# Die shear test: a two-mode model of the stress concentration

## Question

A square silicon die of length $l$ = 3 mm and width $w$ = 3 mm is bonded to a rigid base by a temporary adhesive of thickness $t$ = 50 µm. A tool pushes one edge face with the force $P$ = 50 N, parallel to the base and along the crystal direction [100]. The die thickness is assumed to be $h$ = 500 µm, and the adhesive shear modulus is assumed to be $G_s$ = 1 GPa.

(a) Find Young's modulus $E$ of the die along the push.
(b) Write the energy of the die and its bond layer.
(c) Find the peak-to-mean shear stress with a uniform displacement mode and one non-uniform mode.
(d) Derive the general ratio and compare the two.
(e) Evaluate the stresses, and find the local bond strength if failure starts at the push edge under this force.

**Premises.** Die and adhesive are linearly elastic. The push is spread evenly over the edge face. The die carries a uniform axial stress over each cross-section and no transverse stress. The adhesive carries shear alone, set by the local die displacement. Tilting and peel are left out.

## Solution

### (a) Modulus along the push [3 marks]

Let $e_1$ be the strain along the push and $e_2$ the strain in both transverse directions. For a cubic crystal loaded along [100],

$$\sigma_1=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2 .$$

Eliminating $e_2$ gives

$$E=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $E$ = 130 GPa.

### (b) Energy [3 marks]

Let $\xi=x/l$ run from 0 at the pushed edge to 1 at the rear edge, and let $u(\xi)$ be the die displacement along the push. The adhesive shear stress is $\tau=G_su/t$. Define

$$K=\frac{Ehw}{l},\qquad S=\frac{G_swl}{t},\qquad \beta^2=\frac{S}{K}=\frac{G_sl^2}{Eht}.$$

Here $K$ is the axial stiffness of the die and $S$ the shear stiffness of the whole layer. With $b^2=G_s/(Eht)$, the parameter is $\beta=bl$. The potential energy, including that of the load, is

$$\Pi=\frac K2\int_0^1 u'^2\,d\xi+\frac S2\int_0^1u^2\,d\xi-P\,u(0),$$

where the prime means $d/d\xi$. Equilibrium is the minimum of $\Pi$.

### (c) Two modes [6 marks]

One uniform mode, $u=A$, gives the same stress everywhere, so its peak-to-mean ratio is 1. A second, non-uniform mode lets the ratio depend on $\beta$. Take

$$u=A+B\,\varphi(\xi),\qquad \varphi=(1-\xi)^2-\tfrac13 .$$

The mode $\varphi$ has zero mean, so $A$ alone sets the mean stress. Its slope vanishes at $\xi=1$, as the unloaded rear edge requires. The integrals needed are

$$\int_0^1\varphi\,d\xi=0,\qquad \int_0^1\varphi^2\,d\xi=\frac4{45},\qquad \int_0^1\varphi'^2\,d\xi=\frac43 .$$

With $\varphi(0)=\tfrac23$, the energy becomes

$$\Pi=\frac S2A^2+\frac12\left(\frac{4K}{3}+\frac{4S}{45}\right)B^2-P\left(A+\frac{2B}{3}\right).$$

Setting both derivatives to zero gives

$$A=\frac PS,\qquad B=\frac PS\,\frac{15\beta^2}{2(15+\beta^2)} .$$

Since $\tau$ is proportional to $u$ and the mean of $u$ is $A$, the ratio at the pushed edge is

$$\boxed{R_2=\frac{u(0)}{A}=1+\frac{5\beta^2}{15+\beta^2}}$$

At the rear edge $\varphi(1)=-\tfrac13$, so the stress divided by its mean is

$$r_2=1-\frac{5\beta^2}{2(15+\beta^2)} .$$

These are exact solutions of the two-mode model.

### (d) General ratio and comparison [5 marks]

If $u(\xi)$ is free to take any smooth form, the minimum of $\Pi$ requires

$$u''=\beta^2u,\qquad -Ku'(0)=P,\qquad u'(1)=0 .$$

The solution is

$$u=\frac PS\,\frac{\beta\cosh[\beta(1-\xi)]}{\sinh\beta}.$$

Its mean is $P/S$, so the layer carries the full force $P$. The ratios at the two edges are

$$\boxed{R=\frac{\tau_{\text{peak}}}{\tau_{\text{mean}}}=\beta\coth\beta=bl\coth(bl)},\qquad r=\frac{\beta}{\sinh\beta}.$$

**Small $\beta$.** Both peak ratios begin with the same terms,

$$1+\frac{\beta^2}{3}-\frac{\beta^4}{45},$$

and their difference starts as

$$R-R_2=\frac{\beta^6}{1575}+\dots$$

The two-mode peak ratio therefore agrees with $R$ through order $\beta^4$.

**Any $\beta$.** At either minimum the elastic energy is half the load term $Pu(0)$, so $\Pi=-Pu(0)/2$. The general minimum is taken over a set that includes the two-mode functions, so it cannot lie higher. Hence its $u(0)$ cannot be smaller, and $R_2\le R$.

**Large $\beta$.** The two-mode ratio tends to 6, whereas $R>\beta$ grows without limit. At the rear edge, $r_2$ becomes negative for $\beta^2>10$, while $r$ stays positive.

$\beta$ is varied in the plot of the stress ratios at both edges, which depend on no other parameter. At the vertical line, $\beta$ = 1.66 for the die in question, the two peak ratios nearly coincide. At larger $\beta$ the general peak ratio keeps rising while the two-mode one levels off, and the two-mode ratio at the rear edge falls below zero.

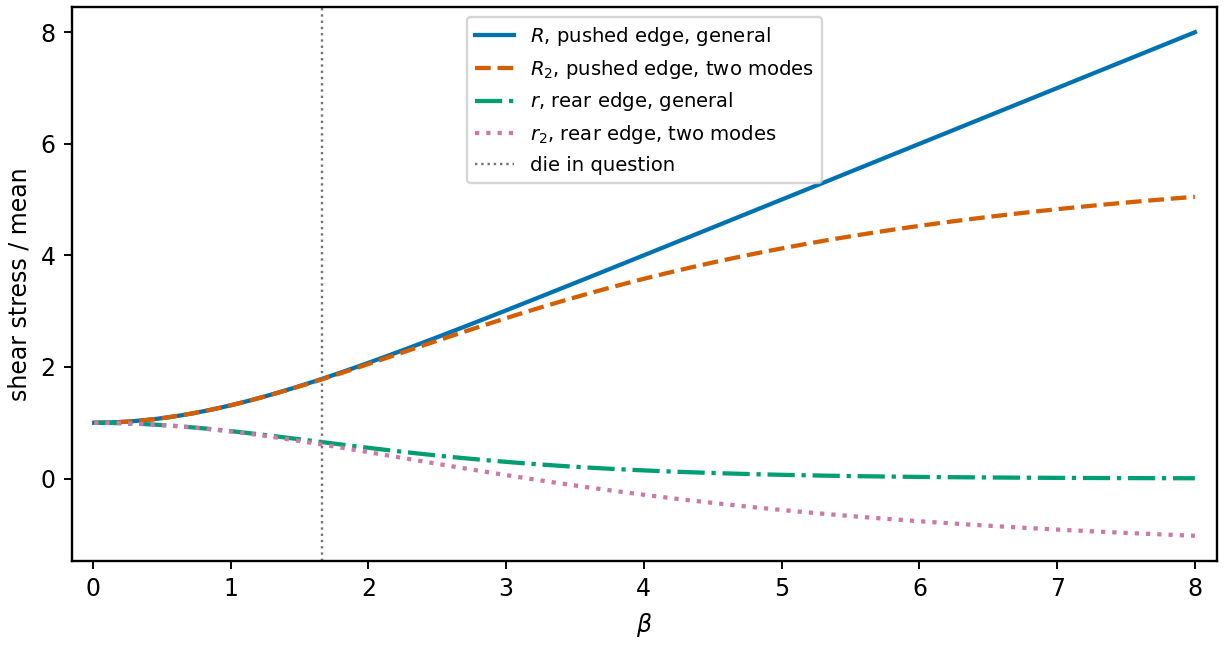

### (e) Numbers [3 marks]

The data give $\beta^2$ = 2.77 and $\beta$ = 1.66. The mean shear stress is

$$\tau_{\text{mean}}=\frac{P}{wl},$$

which is 5.56 MPa. The edge values are:

| Quantity | Two modes | General solution |
|---|---:|---:|
| Stress / mean, pushed edge | 1.779 | 1.788 |
| Stress / mean, rear edge | 0.6105 | 0.6537 |
| Stress at pushed edge (MPa) | 9.88 | 9.93 |
| Stress at rear edge (MPa) | 3.39 | 3.63 |

The two-mode peak lies 0.48 % below the general one, on the side required by the bound in (d).

If failure starts when the local shear stress reaches a strength $\tau_c$, the mean stress at onset is $\tau_c/R$. Under the stated force the general solution gives $\tau_c$ = 9.93 MPa. Reporting $P/(wl)$ as the strength would understate $\tau_c$ by the factor $R$ = 1.79. These stress ratios and this strength belong to the model with the assumed $h$ and $G_s$.